# Saturation-time sum rule in a short TiCl₄ pulse: a wrong attempt and its repair

At fixed gas pressures, the logarithmic sensitivities of a saturation time to all rate constants sum to −1. Carrying this rule over to a pressure pulse, as the attempt in section 2 does, is **wrong**: the sum gains a term from the time scale of the pulse.

## 1. Model and conventions

Take an isothermal mean-field model of hydroxylated titania in which each site carries two OH groups and binds one TiCl₄ molecule. The site fractions are $\theta_0$ (free), $\theta_1$ (adsorbed TiCl₄), $\theta_2$ (bound TiCl₃, one HCl eliminated) and $\theta_3$ (bound TiCl₂, two HCl eliminated). They sum to 1, and all sites are free at $t=0$. Adsorption is taken as irreversible. Both eliminations are reversible at a constant HCl pressure $q$. With $b_1=k_{-1}q$ and $b_2=k_{-2}q$,

$$
\begin{aligned}
\dot\theta_0&=-k_a p\,\theta_0,\\
\dot\theta_1&=k_a p\,\theta_0-k_1\theta_1+b_1\theta_2,\\
\dot\theta_2&=k_1\theta_1-(b_1+k_2)\theta_2+b_2\theta_3,\\
\dot\theta_3&=k_2\theta_2-b_2\theta_3 .
\end{aligned}\tag{1}
$$

The TiCl₄ pressure $p$ is imposed from outside and peaks at $p_0$ when $t=\tau$. The pressure and the accumulated exposure are

$$
p(t)=p_0\frac{t}{\tau}e^{1-t/\tau},\qquad
\Phi(t)=\int_0^t p\,ds=e\,p_0\tau\left[1-\left(1+\frac t\tau\right)e^{-t/\tau}\right].
$$

The conditions are $p_0$ = 10 Pa, $\tau$ = 50 ms and $q$ = 1 Pa. The following rate constants are assumed, so all numerical results belong to the model.

| Step | Forward constant | Reverse constant |
|---|---|---|
| Adsorption | $k_a$ = 2 Pa⁻¹ s⁻¹ | none |
| First elimination | $k_1$ = 200 s⁻¹ | $k_{-1}$ = 5 Pa⁻¹ s⁻¹ |
| Second elimination | $k_2$ = 100 s⁻¹ | $k_{-2}$ = 2 Pa⁻¹ s⁻¹ |

The saturation time $t^*$ is the first time at which $\theta_3$ reaches a target $c$, with $c$ = 0.9 unless stated otherwise. Define

$$
S_i=\frac{\partial\ln t^*}{\partial\ln k_i},\qquad \Sigma=\sum_i S_i ,
$$

where the sum covers all five constants. Each derivative holds the other constants and the pressure history fixed.

The first line of (1) gives $\theta_0=e^{-k_a\Phi}$. Inserting $\theta_2=(\dot\theta_3+b_2\theta_3)/k_2$ and $\theta_1=1-\theta_0-\theta_2-\theta_3$ into the third line gives

$$
\ddot\theta_3+\sigma\dot\theta_3+\rho\,\theta_3=k_1k_2(1-\theta_0),
$$

with $\sigma=k_1+k_2+b_1+b_2$ and $\rho=k_1k_2+k_1b_2+b_1b_2$. The decay rates $\mu_\pm=\tfrac12\left(\sigma\pm\sqrt{\sigma^2-4\rho}\right)$ are positive and distinct, because $\rho>0$ and $\sigma^2-4\rho=(k_1+b_1-k_2-b_2)^2+4k_2b_1>0$. For $\theta_3(0)=\dot\theta_3(0)=0$ the solution is

$$
\theta_3(t)=\int_0^t H(t-s)\left[1-e^{-k_a\Phi(s)}\right]ds,\qquad
H(u)=k_1k_2\,\frac{e^{-\mu_-u}-e^{-\mu_+u}}{\mu_+-\mu_-}.\tag{2}
$$

Since $H(u)>0$ for $u>0$, the coverage rises monotonically:

$$
\dot\theta_3(t)=\int_0^t H(t-s)\,k_a p(s)\,e^{-k_a\Phi(s)}\,ds>0.\tag{3}
$$

Solving $\theta_3(t^*)=c$ gives $t^*$ = 226 ms.

## 2. The attempt (wrong)

Write (1) as $\dot\theta=F(\theta,p;k)$ and multiply every constant by $\lambda>0$.

- **W1.** The rates are linear in their constants, so $F(\theta,p;\lambda k)=\lambda F(\theta,p;k)$.
- **W2.** The sped-up trajectory $y(t)=\theta(\lambda t;k)$ obeys $\dot y=\lambda F(y,p(t);k)=F(y,p(t);\lambda k)$.
- **W3.** It starts from the same initial state, so uniqueness gives $\theta(t;\lambda k)=\theta(\lambda t;k)$.
- **W4.** Hence $t^*(\lambda k)=t^*(k)/\lambda$, and differentiation at $\lambda=1$ gives $\Sigma=-1$.

**Wrong answer:** in the same pulse, doubling all constants shortens $t^*$ to 113 ms, and halving them lengthens it to 453 ms.

## 3. The symptom

W4 promises that an arbitrarily slow surface still reaches the target. The pulse, however, supplies the finite exposure $\Phi(\infty)=e\,p_0\tau$. Because $\int_0^\infty H\,du=k_1k_2/\rho$ is unchanged by the scaling, (2) gives the ceiling

$$
\theta_3(\infty;\lambda k)=\frac{k_1k_2}{\rho}\left(1-e^{-\lambda k_a\Phi(\infty)}\right).
$$

For $\lambda=1/2$ the ceiling is 0.728, below the target. **The attempt assigns a finite time to a coverage that is not reached.** Setting the ceiling equal to $c$ shows that the target is missed for every $\lambda$ up to

$$
\lambda_c=-\frac{\ln\left[1-c\rho/(k_1k_2)\right]}{k_a\Phi(\infty)},
$$

which here is 0.922.

The individual sensitivities also contradict W4. Differentiating $\theta_3(t^*)=c$ gives

$$
S_i=-\left.\frac{k_i\,\partial\theta_3/\partial k_i}{t\,\dot\theta_3}\right|_{t=t^*}.\tag{4}
$$

Evaluating (4) with (2), for the pulse and for a constant pressure ($\Phi=p_0t$), yields:

| Pressure | $t^*$ (ms) | $S_a$ | $S_1$ | $S_{-1}$ | $S_2$ | $S_{-2}$ | $\Sigma$ |
|---|---|---|---|---|---|---|---|
| Constant $p_0$ | 142 | -0.872 | -0.044 | 0.004 | -0.167 | 0.078 | -1.000 |
| Pulse | 226 | -3.225 | -0.033 | 0.009 | -0.345 | 0.290 | -3.304 |

The same network satisfies the rule at constant pressure and violates it in the pulse.

## 4. The faulty line

The fault is in **W2**. The chain rule evaluates the whole right-hand side at $\lambda t$, including the pressure:

$$
\dot y(t)=\lambda F\big(y(t),p(\lambda t);k\big)=F\big(y(t),p(\lambda t);\lambda k\big).\tag{5}
$$

W2 wrote $p(t)$ in place of $p(\lambda t)$. In the free-site equation, $y$ therefore leaves the residual

$$
\dot y_0+\lambda k_a p(t)\,y_0=-\lambda k_a\left[p(\lambda t)-p(t)\right]y_0 .
$$

This vanishes at constant pressure, but not for the pulse. Speeding up the trajectory also compresses the pulse, whereas changing the rate constants leaves the pulse as it was.

Step W2 treats the time-rescaled trajectory as a solution for the scaled constants, so the figure compares the attempt's $\theta_3(\lambda t;k)$ with the correct $\theta_3(t;\lambda k)$ from (2), in the same pulse with $p_0$ = 10 Pa and $\tau$ = 50 ms. For $\lambda=2$ the correct coverage first lags behind the attempt, then overtakes it and reaches $c$ = 0.9 at 86.2 ms instead of 113 ms. For $\lambda=1/2$ it levels off at 0.728, while the attempt, whose pulse is stretched along with the trajectory, crosses the target at 453 ms.

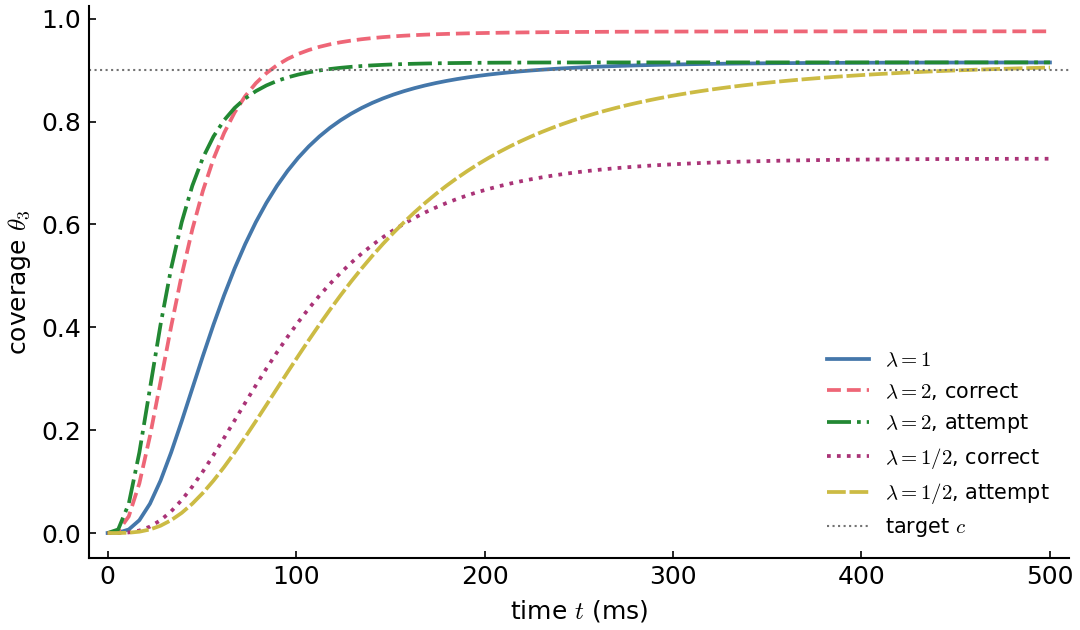

## 5. The mended derivation

Consider any mean-field network with these premises:

- $F=\sum_i k_iF_i(\theta,p)$, summed over every forward and reverse constant. The $F_i$ are continuously differentiable and may be nonlinear in $\theta$.
- The imposed pressures depend on time through $t/\tau$, in a continuously differentiable way and with fixed amplitudes.
- The initial state is independent of $k$ and $\tau$.
- The chosen coverage first reaches its target at a finite $t^*>0$ with nonzero slope, so that $t^*$ is differentiable in the parameters.

The history $p(\lambda t)$ is the pulse with time scale $\tau/\lambda$. Equation (5) and uniqueness then give

$$
\theta(t;\lambda k,\tau/\lambda)=\theta(\lambda t;k,\tau),\qquad
t^*(\lambda k,\tau/\lambda)=\frac{t^*(k,\tau)}{\lambda}.
$$

Differentiating the logarithm of the second relation with respect to $\ln\lambda$ at $\lambda=1$ gives $\Sigma-S_\tau=-1$, or

$$
\boxed{\;\Sigma=-1+S_\tau,\qquad S_\tau=\frac{\partial\ln t^*}{\partial\ln\tau}\;}\tag{6}
$$

Here $S_\tau$ is taken at fixed rate constants and fixed peak pressure. If the pressures are constant up to and through the crossing, $t^*$ does not depend on $\tau$, and (6) reduces to $\Sigma=-1$.

For the titania model, $\Phi$ is $\tau$ times a function of $t/\tau$, so $\tau\,\partial_\tau\Phi(s)=\Phi(s)-s\,p(s)$. Use (4) with $\tau$ in place of $k_i$, taking the numerator from (2) and the slope from (3):

$$
S_\tau=\frac{\int_0^{t^*}\left[s\,p(s)-\Phi(s)\right]w(s)\,ds}{t^*\int_0^{t^*}p(s)\,w(s)\,ds},\qquad
w(s)=H(t^*-s)\,e^{-k_a\Phi(s)}.\tag{7}
$$

The weight $w$ is positive for $s<t^*$, and integration by parts gives $s\,p(s)-\Phi(s)=\int_0^s u\,\dot p(u)\,du$. A target reached while the pressure is still rising therefore has $S_\tau>0$ and $\Sigma>-1$. In the tail of the pulse the bracket tends to $-\Phi(\infty)$, so late times contribute negatively.

## 6. Size of the error

In the table, $\Sigma$ comes from (4) and $S_\tau$ separately from (7), and they satisfy (6). The last three columns refer to doubling all five constants in an unchanged pulse. The error is that of W4 relative to the solution of (2).

| Target $c$ | $t^*$ (ms) | $\Sigma$ | $S_\tau$ | Doubled, W4 (ms) | Doubled, correct (ms) | Error (%) |
|---|---|---|---|---|---|---|
| 0.1 | 27.9 | -0.726 | 0.274 | 13.9 | 17.1 | -18.4 |
| 0.5 | 65.8 | -0.798 | 0.202 | 32.9 | 39.2 | -16.1 |
| 0.9 | 226 | -3.304 | -2.304 | 113 | 86.2 | 31.4 |

At the two lower targets, the wrong rule overstates the time saved by faster chemistry. At $c$ = 0.9 it understates the saving, and the true summed sensitivity is 3.30 times the claimed one.

Since $S_\tau$ is continuous in $c$ and changes sign between $c$ = 0.5 and $c$ = 0.9, it vanishes at some target between them. Finding $\Sigma=-1$ at a single target therefore does not establish the fixed-pressure rule for a pulse.